You can get the coupling of Bridge II from the horizontal scale of its curves; the peak height won't help. The model has one orbital on each of two metals and one on the ligand between them. $\beta$ is the metal–ligand coupling, and $D$ is the energy of the ligand orbital minus that of the metal orbitals. $\Pi$ multiplies the three bond orders around the metal–ligand–metal loop. Start with the yellow maximum in (a), then find its partner in (b).

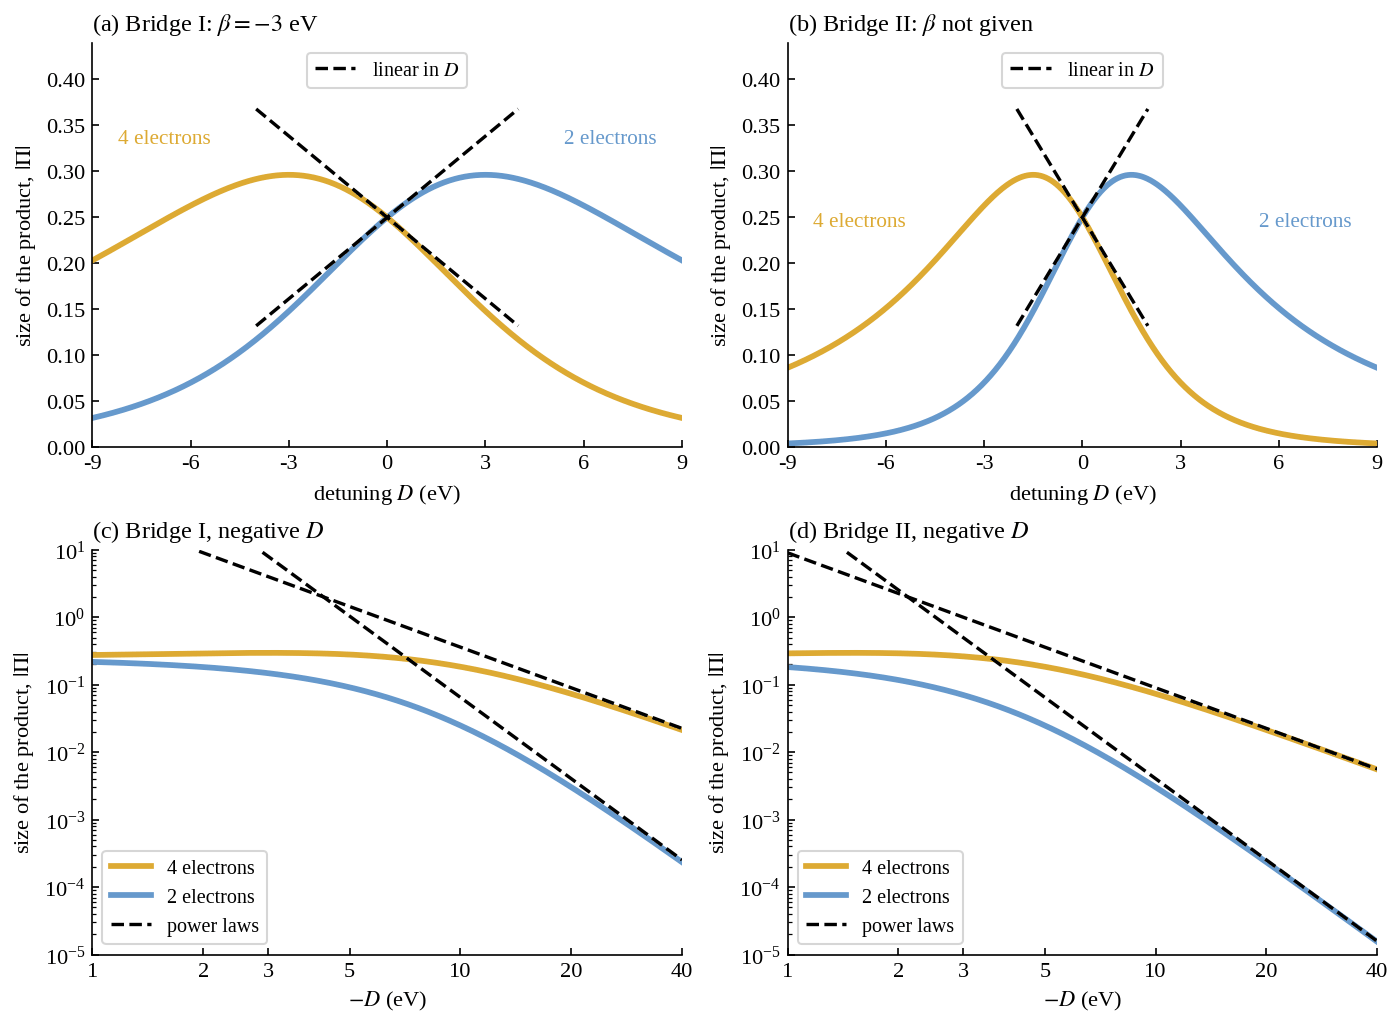

**Why does the peak position give a number?**

In this model $\Pi$ depends only on the ratio $D/|\beta|$. Changing the coupling stretches or squeezes the curves sideways and leaves their heights alone, which is why the peaks in (a) and (b) are equally tall.

The position can be worked out exactly. Let $f$ be the share of the lowest orbital that sits on the ligand:

$$f=\frac12\left(1-\frac{D}{\sqrt{D^2+8\beta^2}}\right)$$

For four electrons $|\Pi|=2f^2(1-f)$, which is largest at $f=2/3$. Putting that into the first formula gives $9D^2=D^2+8\beta^2$, so

$$|D_\text{peak}|=|\beta|.$$

No fit is needed: the distance of the maximum from zero *is* the coupling strength. Panel (a) confirms it for the known bridge. Now read the yellow peak in (b) and write the number down. The top is flat, so allow yourself a few tenths of an eV.

**Can I do better than a flat peak?**

Yes, with the blue curve at the far right of (d). There the ligand orbital lies far below the metals and holds nearly the whole electron pair. Each metal keeps only a share $\beta^2/D^2$ of the orbital, and the product contains both shares:

$$|\Pi|\approx 8\,\frac{\beta^4}{D^4}\quad\Rightarrow\quad |\beta|\approx |D|\left(\frac{|\Pi|}{8}\right)^{1/4}$$

At $-D=40$ eV I read about $1.6\times10^{-5}$, which gives

$$|\beta|\approx 40\ \text{eV}\times(2.0\times10^{-6})^{1/4}\approx 1.5\ \text{eV}.$$

Compare that with your peak reading.

The fourth root works in your favour: misjudging the height by 20% shifts $|\beta|$ by only about 5%. The yellow tail falls as $\beta^2/D^2$, so the same misreading there would cost about 10%. Use either formula only where the coloured curve has merged with its dashed line. Further left, the blue curve lies below the line and your $|\beta|$ would come out too small.

**Does this also tell me the sign of $\beta$?**

No. Only $\beta^2$ enters, so $+\beta$ and $-\beta$ draw identical curves. Quote your result as $|\beta|$.